\section{Shot-noise displacement limit of a tunnelling sensor}

A tunnelling sensor turns the gap between a tip and a movable electrode into a current. Let $x$ be the gap width, counted positive when the gap opens, and let the mean current at constant bias be
\begin{equation}
I(x)=I_*\exp(-2\kappa x),
\end{equation}
with $I_*$ and $\kappa$ independent of $x$. If the charges cross independently of one another, the current carries full shot noise, and this noise is equivalent to a displacement noise with the one-sided amplitude density
\begin{equation}
\boxed{\;\sqrt{S_x}=\frac{1}{\kappa}\sqrt{\frac{e}{2I}}\;}
\end{equation}
Here $e>0$ is the elementary charge and $I$ is the mean current at the rest gap. This page derives the result twice. The first route follows the noise of the current through the slope of $I(x)$. The second asks how well a displacement can be estimated from the arrival times of the charges, and it never forms a current spectrum.

\subsection{Conventions and model}

\textbf{Spectral density.} A one-sided density $S(f)$ is defined for $f>0$, and its integral over all positive frequencies is the variance. The two-sided density, defined for both signs of $f$, is half as large at each frequency. White noise $n(t)$ of one-sided density $S$ therefore has the covariance
\begin{equation}
\langle n(t)\,n(t')\rangle=\frac{S}{2}\,\delta(t-t').
\end{equation}
The amplitude density is $\sqrt{S}$. For a displacement its unit is $\mathrm{m}/\sqrt{\mathrm{Hz}}$.

\textbf{Displacement.} The gap is $x(t)=x_0+\xi(t)$, where $x_0$ is the rest gap and $\xi$ is the displacement to be read. The noise is evaluated at $\xi=0$, and the signal is kept to first order in $\kappa\xi$.

\textbf{Charge transfer.} Every transfer carries the charge $e$ in the same direction. Transfers in separate time intervals are independent, and their rate follows the gap without delay:
\begin{equation}
\lambda(t)=\lambda_0\exp[-2\kappa\xi(t)],\qquad \lambda_0=\frac{I}{e}.
\end{equation}
In a short time cell $dt$ the probability of one transfer is $\lambda\,dt$, and that of two or more is of higher order in $dt$. The number of transfers in the cell then has mean $\lambda\,dt$ and, to first order in $dt$, variance $\lambda\,dt$. This is a Poisson process.

\textbf{Decay constant.} For the tungsten tip, the model takes a rectangular vacuum barrier whose top lies $\phi$ above the Fermi level. An electron of mass $m_e$ at the Fermi level, moving along the normal coordinate $z$, obeys
\begin{equation}
\frac{\hbar^2}{2m_e}\frac{d^2\psi}{dz^2}=\phi\,\psi
\end{equation}
inside the barrier. The decaying solution is $\psi\propto\exp(-\kappa z)$ with
\begin{equation}
\kappa=\frac{\sqrt{2m_e\phi}}{\hbar}.
\end{equation}
The probability density falls as $\exp(-2\kappa z)$. The model sets the transfer rate proportional to this density at the far side of the gap, which gives the factor 2 in the exponent of $I(x)$.

\subsection{First derivation: current noise divided by slope}

\textbf{Step 1: write the current as a sum of pulses.} Let a charge that crosses at time $t_k$ produce the current pulse $e\,h(t-t_k)$ at the output. All pulses have the same shape, and $\int h\,dt=1$, so that each pulse delivers the charge $e$. The current is
\begin{equation}
i(t)=e\sum_k h(t-t_k).
\end{equation}
Its mean at rest is $e\lambda_0\int h\,dt=e\lambda_0=I$.

\textbf{Step 2: find the covariance.} Divide time into cells of length $ds$. The cell at time $s$ contributes $e\,h(t-s)$ times its number of transfers. Numbers in different cells are independent, so cross terms drop out of the covariance. Each cell contributes its own variance $\lambda_0\,ds$:
\begin{equation}
C(\tau)=e^2\lambda_0\int_{-\infty}^{\infty}h(t-s)\,h(t+\tau-s)\,ds .
\end{equation}
The integral does not depend on $t$, because a shift of $t$ can be absorbed in $s$.

\textbf{Step 3: go to the spectrum.} Define $H(f)=\int h(t)\exp(-2\pi i f t)\,dt$, where $i$ in the exponent is the imaginary unit. The Fourier transform of $C(\tau)$ is the two-sided density. Since $C$ is the autocorrelation of $h$ times $e^2\lambda_0$, its transform is $e^2\lambda_0|H(f)|^2$. The one-sided density is twice this:
\begin{equation}
S_I(f)=2e^2\lambda_0|H(f)|^2=2eI\,|H(f)|^2 .
\end{equation}
At frequencies where $|H|=1$ this is the Schottky formula $S_I=2eI$.

An exponential pulse, $h(t)=\exp(-t/\tau_0)/\tau_0$ for $t>0$, checks the factor 2. Its transform gives $|H|^2=1/[1+(2\pi f\tau_0)^2]$. The variance from the spectrum is
\begin{equation}
\int_0^\infty\frac{2eI\,df}{1+(2\pi f\tau_0)^2}=\frac{eI}{2\tau_0},
\end{equation}
and the variance from the covariance is $C(0)=eI\int h^2dt=eI/(2\tau_0)$. The two agree.

\textbf{Step 4: find the response to a displacement.} With a small displacement the rate is $\lambda_0[1-2\kappa\xi(s)]$ to first order. The mean current becomes
\begin{equation}
\langle i(t)\rangle=I-2\kappa I\int_{-\infty}^{\infty}h(t-s)\,\xi(s)\,ds .
\end{equation}
The integral is a convolution, so a displacement component $\tilde\xi(f)$ produces the current component
\begin{equation}
\delta\tilde I(f)=-2\kappa I\,H(f)\,\tilde\xi(f).
\end{equation}
The minus sign says that an opening gap lowers the current. At low frequency, where $H\to1$, the factor $-2\kappa I$ is the slope $dI/dx$ at the rest gap.

\textbf{Step 5: refer the noise to the input.} The equivalent displacement density is the one that would produce $S_I$ through the response of Step 4. Divide the current density by the squared magnitude of the response:
\begin{equation}
S_x(f)=\frac{2eI\,|H(f)|^2}{4\kappa^2I^2\,|H(f)|^2}=\frac{e}{2\kappa^2I}.
\end{equation}
The square root is the boxed result. The pulse shape has cancelled: it filters the signal and the shot noise alike. The equivalent displacement noise is therefore white at all frequencies with $H(f)\neq0$, even where the current noise itself is not.

\subsection{Second derivation: information in the arrival times}

\textbf{Step 1: choose a displacement to estimate.} Let the electrode oscillate as
\begin{equation}
\xi(t)=a\cos\omega t,\qquad \omega=2\pi f,
\end{equation}
with known frequency and phase and unknown small amplitude $a$. The record lasts a time $T$ that holds a whole number of periods. It consists of the arrival times $t_1,\dots,t_N$, and the rest rate $\lambda_0$ is known.

\textbf{Step 2: write the probability of a record.} Multiply the probabilities of all time cells: $\lambda\,dt$ for each cell with a transfer and $1-\lambda\,dt$ for each empty one. In the limit of short cells the empty ones give $\exp(-\int\lambda\,dt)$. The logarithm of the probability density $P$ is
\begin{equation}
\ln P=\sum_{k=1}^{N}\ln\lambda(t_k)-\int_0^T\lambda(t)\,dt .
\end{equation}

\textbf{Step 3: differentiate with respect to the amplitude.} Since $\ln\lambda=\ln\lambda_0-2\kappa a\cos\omega t$, the derivative at $a=0$ is
\begin{equation}
s=\left.\frac{\partial\ln P}{\partial a}\right|_{a=0}
=-2\kappa\sum_k\cos\omega t_k+2\kappa\lambda_0\int_0^T\cos\omega t\,dt .
\end{equation}
The last integral vanishes over whole periods. The quantity $s$ is called the score. Its mean is zero. Its variance follows from the independent cells, each with variance $\lambda_0\,dt$:
\begin{equation}
\mathrm{var}(s)=4\kappa^2\lambda_0\int_0^T\cos^2\omega t\,dt=2\kappa^2\lambda_0T .
\end{equation}

\textbf{Step 4: bound the variance of an estimator.} Let $\hat a$ be any function of the record, of finite variance, whose mean equals $a$ to first order around $a=0$. Differentiating its mean under the sum over records gives
\begin{equation}
1=\frac{\partial\langle\hat a\rangle}{\partial a}=\langle\hat a\,s\rangle .
\end{equation}
Because $\langle s\rangle=0$, the right side is the covariance of $\hat a$ and $s$. The Cauchy--Schwarz inequality says that a squared covariance cannot exceed the product of the variances. Hence
\begin{equation}
\mathrm{var}(\hat a)\ge\frac{1}{\mathrm{var}(s)}=\frac{1}{2\kappa^2\lambda_0T}=\frac{e}{2\kappa^2IT}.
\end{equation}
This is the Cram\'er--Rao bound for the present record.

\textbf{Step 5: show that the bound is reached.} Take the score divided by its variance:
\begin{equation}
\hat a=\frac{s}{2\kappa^2\lambda_0T}=-\frac{1}{\kappa\lambda_0T}\sum_k\cos\omega t_k .
\end{equation}
Its variance at $a=0$ is $1/\mathrm{var}(s)$, which is the bound. Its mean for any $a$ is
\begin{equation}
\langle\hat a\rangle=-\frac{1}{\kappa T}\int_0^T e^{-2\kappa a\cos\omega t}\cos\omega t\,dt
=\frac{I_1(2\kappa a)}{\kappa}=a\left[1+\frac{(\kappa a)^2}{2}+\dots\right],
\end{equation}
where $e$ in the integrand is the base of natural logarithms and $I_1$ is the modified Bessel function of order one. The mean is correct to first order, as Step 4 requires.

\textbf{Step 6: translate the variance into a density.} Compare a readout that delivers $\xi(t)+n(t)$, with $n$ white and of one-sided density $S$. Its cosine amplitude is obtained from
\begin{equation}
\hat a_n=\frac{2}{T}\int_0^T[\xi(t)+n(t)]\cos\omega t\,dt .
\end{equation}
The mean is $a$. With the covariance of white noise from the conventions, the variance is
\begin{equation}
\mathrm{var}(\hat a_n)=\frac{4}{T^2}\,\frac{S}{2}\,\frac{T}{2}=\frac{S}{T}.
\end{equation}
The density assigned to the tunnelling readout at frequency $f$ is the $S$ that gives the same variance. Setting $S_x/T=e/(2\kappa^2IT)$ yields
\begin{equation}
S_x=\frac{e}{2\kappa^2I},
\end{equation}
and its square root is again the boxed result. The frequency has dropped out, so the equivalent noise is white.

\subsection{Numbers for a tungsten tip at 100 pA}

The compiled work function of polycrystalline tungsten is 4.55 eV (Tran 2019). The barrier height of the model is assumed equal to this value across the whole gap. The numbers below belong to this model barrier.

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\ \hline
Decay constant $\kappa$ & 10.9 nm$^{-1}$ \\
Transfer rate $I/e$ & 6.24 × 10⁸ s$^{-1}$ \\
Slope magnitude $2\kappa I$ & 2.19 nA/nm \\
Displacement density $\sqrt{S_x}$ & 2.59 fm/$\sqrt{\mathrm{Hz}}$ \\
\end{tabular}
\end{center}

For an assumed rectangular detection band of width $B=$ 1000 Hz, the variance is $S_xB$. The root-mean-square displacement noise is
\begin{equation}
x_{\mathrm{rms}}=\sqrt{S_xB},
\end{equation}
which is 81.9 fm. The expansion $\exp(-2\kappa\xi)=1-2\kappa\xi+2\kappa^2\xi^2-\dots$ shows that the quadratic term is smaller than the linear one by the factor $\kappa|\xi|$. For a displacement equal to $x_{\mathrm{rms}}$ this factor is 8.95 × 10⁻⁴.

\subsection{What sets the limit}

At fixed $\kappa$, the amplitude density falls as $I^{-1/2}$. Four times the current halves it. The slope grows in proportion to $I$, whereas the amplitude density of the current noise grows as $\sqrt I$, and their ratio gives the net gain.

If the current is raised by closing the gap at constant bias, then $\sqrt{S_x}\propto\exp(\kappa x_0)$. Halving the density takes a gap reduction of
\begin{equation}
\Delta x=\frac{\ln2}{\kappa},
\end{equation}
which is 63.4 pm for the model barrier.

At fixed current, the density varies as $1/\kappa$ and therefore as $\phi^{-1/2}$. A higher barrier makes the current steeper in $x$ without changing its shot noise. The rest gap does not appear separately in the result: once $I$ and $\kappa$ are given, $x_0$ and $I_*$ have no further effect.

The mean current $I$ is varied in the figure, which shows $\sqrt{S_x}$ with the barrier height held at 4.55 eV for the tungsten model and at 2 eV for comparison. On logarithmic axes the two curves are parallel falling lines, and the higher barrier gives the lower displacement noise at every current. The vertical line marks the current of 100 pA used in the table.

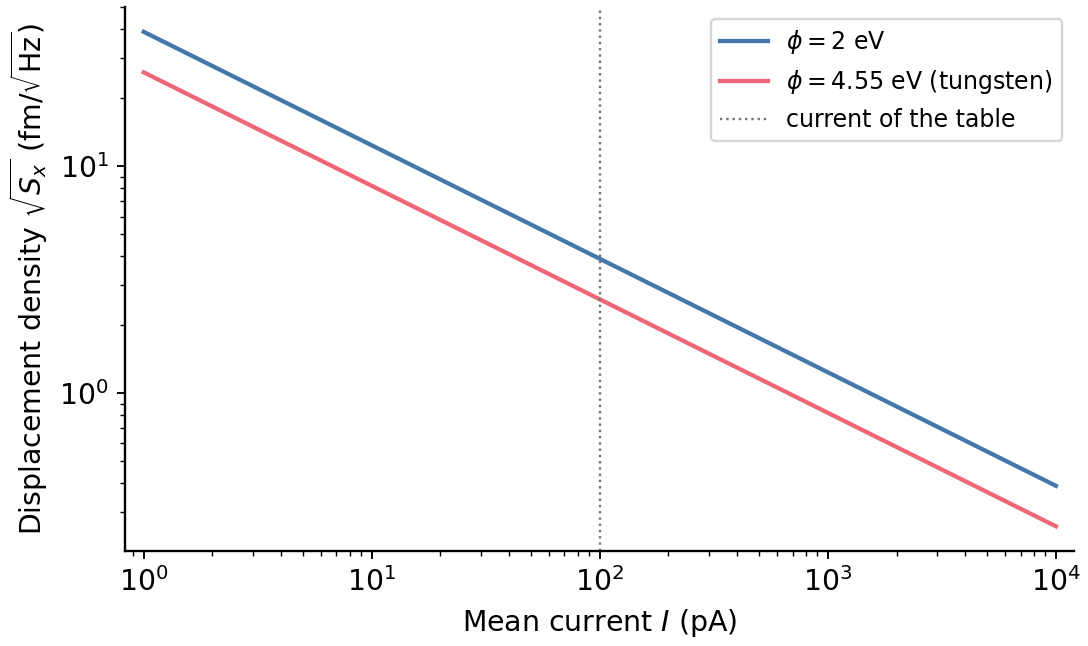

\subsection{What each route assumes}

Both routes assume an exponential current law, a constant bias, a rate that follows the gap without delay, independent transfers of charge $e$ in one direction, and a displacement small enough for first-order response. Neither includes noise from the amplifier, the bias source or the motion of the electrode. If such a source is independent of the shot noise, its equivalent displacement density adds to $S_x$.

\textbf{The first route} uses means and covariances alone. It needs uncorrelated cell counts with variance equal to mean, but not the full probability of a record. It also assumes that all pulses have one shape and that $H(f)\neq0$ at the frequency of interest. It gives the noise of a linear readout of the current, and it does not say whether another treatment of the same charges could do better.

\textbf{The second route} uses the full Poisson probability and assumes access to the individual arrival times. It also assumes a known rest rate, a known frequency and phase, and a record of whole periods. It needs no pulse shape. In return it proves a limit: at $a=0$, no estimator that is unbiased to first order has a smaller variance. The estimator that reaches the bound is a sum of cosines over the arrivals, which is a linear readout. The density found by the first route is thus the best one that the charges allow under these premises.

\subsection{Problems with solutions}

\textbf{1. A static displacement.} Count the charges for a time $T$ and estimate a constant $\xi$ from the count $N$. Show that the variance agrees with $S_x$.

\textit{Solution.} To first order, $\langle N\rangle=\lambda_0T(1-2\kappa\xi)$, so the estimator is $\hat\xi=(\lambda_0T-N)/(2\kappa\lambda_0T)$. At $\xi=0$ the variance of $N$ is $\lambda_0T$, and
\begin{equation}
\mathrm{var}(\hat\xi)=\frac{1}{4\kappa^2\lambda_0T}=\frac{e}{4\kappa^2IT}.
\end{equation}
Averaging white noise of one-sided density $S_x$ over the time $T$ gives the variance $(S_x/2)\,T/T^2=S_x/(2T)$. Equating the two returns $S_x=e/(2\kappa^2I)$. The variance is half that of the cosine amplitude, because $\cos^2\omega t$ averages to one half.

\textbf{2. Time needed for a given resolution.} How long must the record be for the amplitude $a$ to have a standard deviation of 1 fm?

\textit{Solution.} From $\mathrm{var}(\hat a)=S_x/T$, the time is $T=S_x/\mathrm{var}(\hat a)$. For the model barrier this is 6.71 s, to be rounded up to a whole number of periods.

\textbf{3. Finite transmission.} Replace the Poisson process by regular attempts, spaced by a time short against the pulse width. Each attempt succeeds independently with probability $p\propto\exp(-2\kappa x)$. Find the new density.

\textit{Solution.} The number transferred per attempt is 0 or 1, with mean $p$ and variance $p-p^2=p(1-p)$. The variance is $1-p$ times the mean, so Steps 2 and 3 of the first route give $S_I=2eI(1-p)|H|^2$. The mean current is still proportional to $\exp(-2\kappa x)$, and the response is unchanged. Therefore
\begin{equation}
\sqrt{S_x}=\frac{1}{\kappa}\sqrt{\frac{e(1-p)}{2I}} .
\end{equation}
The boxed result is the limit $p\to0$ at fixed $I$.